\section*{How the rate of H + D$_2$ responds to its barrier}

H atoms react with a deuterium process gas, both Maxwellian at temperature $T$. Each pair approaches classically along a straight line, with reduced mass $\mu$, relative energy $E$ and impact parameter $b$, until H is a distance $d$ from the molecule's midpoint. The molecular axis is frozen and randomly oriented, at angle $\gamma$ to the line of centres. The condition for reaction is
\begin{equation}
E\left(1-b^2/d^2\right)\ge E_0+\epsilon' u .
\end{equation}
With one reactive end ($n=1$), $u=1-\cos\gamma$; with two, as in D$_2$ ($n=2$), $u=1-|\cos\gamma|$. Since $\cos\gamma$ is uniformly distributed, the barrier is uniform between $E_0$ and $E_0+w$, where $w=2\epsilon'/n$.

Take a linear saddle point with both bond lengths $r$, so $d=3r/2$, and bend potential $\kappa\theta^2/2$, where $\theta$ is the deviation from linearity in radians. To first order, H moves sideways by $r\theta=d\gamma$. Matching the potential to $\epsilon'\gamma^2/2$ gives $\epsilon'=9\kappa/4$.

\textbf{Predict: how does the cross section rise from threshold?}

The reactive ranges of $b^2$ and $u$ both open linearly, so it rises quadratically. Averaging $\pi d^2[1-(E_0+\epsilon'u)/E]$ over orientations, with closed ones counting zero, gives
\begin{equation}
\sigma=\pi d^2
\begin{cases}
(E-E_0)^2/(2wE), & E_0\le E\le E_0+w,\\
1-(E_0+w/2)/E, & E>E_0+w.
\end{cases}
\end{equation}
With $\langle v\rangle=\sqrt{8k_BT/\pi\mu}$ and $x=w/k_BT$, the rate constant, steric factor and activation energy are
\begin{equation}
k=\frac{\langle v\rangle}{(k_BT)^2}\int_{E_0}^\infty\sigma E\,e^{-E/k_BT}\,dE
=\pi d^2\langle v\rangle\,p\,e^{-E_0/k_BT},
\qquad p=\frac{1-e^{-x}}{x},
\end{equation}
\begin{equation}
E_a=k_BT^2\frac{d\ln k}{dT}=E_0+k_BT\left(\frac32-\frac{x}{e^x-1}\right).
\end{equation}
For $x\gg1$, $p\approx1/x$ and $E_a\approx E_0+\frac32k_BT$.

Assume $r=$ 0.09 nm, $\kappa=$ 0.4 eV and $E_0=$ 0.4 eV; take $T=$ 500 K and atomic masses 1.008 and 2.014 amu. This model has $\epsilon'=$ 0.900 eV, $x=$ 20.9, $p=$ 0.0479, $E_a=$ 0.465 eV and a molar rate constant of 556 m$^3$\,mol$^{-1}$\,s$^{-1}$. Each change below starts from these values. Answer before reading on.

\textbf{1. Double $\kappa$. Does $E_a$ follow?}

The thermally accessible cones, $\epsilon'u\lesssim k_BT$, lose half their solid angle but span the same barriers. Expect half the rate and almost unchanged $E_a$. Calculation multiplies $k$ by $(1+e^{-x})/2=$ 0.500 and raises $E_a$ by $k_BTx/(e^x+1)$, less than 1~$\mu$eV.

\textbf{2. Make just one end reactive. What happens to $k$?}

One cone of two remains, so expect half. Indeed $n=1$ doubles $w$, as change 1 did: the threshold cross section becomes $\pi d^2(E-E_0)^2/(4E\epsilon')$, and the factor is again 0.500.

\textbf{3. Divide $\kappa$ by 100. Does $k$ grow that much?}

No: $p$ cannot exceed 1, which caps the gain at 20.9. As $p$ saturates it loses its temperature dependence, so $E_a$ should fall by most of $k_BT=$ 43.1 meV. Calculation gives $x=$ 0.209, a factor of 18.9 and a fall of 38.7 meV.

The steric factor $p$, which carries the whole dependence of $k$ on $\kappa$, is plotted against $\kappa$ at $T=$ 500 K for one and for two reactive ends. Near the starting value of 0.4 eV it follows $1/x$, so doubling $\kappa$ or removing one end halves the rate. At the 0.004 eV of change 3 that approximation has failed: both curves are levelling off towards $p=1$, and the number of reactive ends matters little.

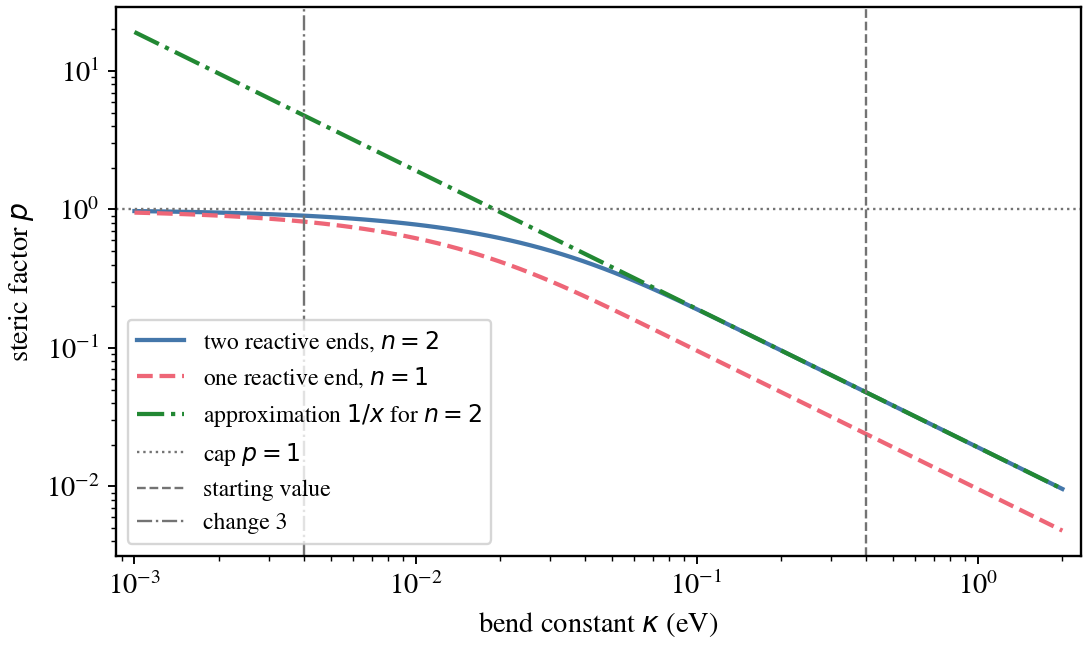

\textbf{4. Heat to 550 K. How large is the gain?}

Holding $E_a$ constant predicts an Arrhenius factor of 2.67. Since $E_a$ grows with temperature, expect somewhat more. Calculation gives 2.68, with $E_a$ higher by 6.46 meV.

\textbf{5. Replace D$_2$ by H$_2$ on the same potential. Which factor responds?}

The mass enters through $\langle v\rangle$. Since $\mu$ drops from about $4/5$ to $2/3$ of the H mass, expect a gain near $\sqrt{6/5}$. Calculation gives 1.095, with $p$ and $E_a$ unchanged.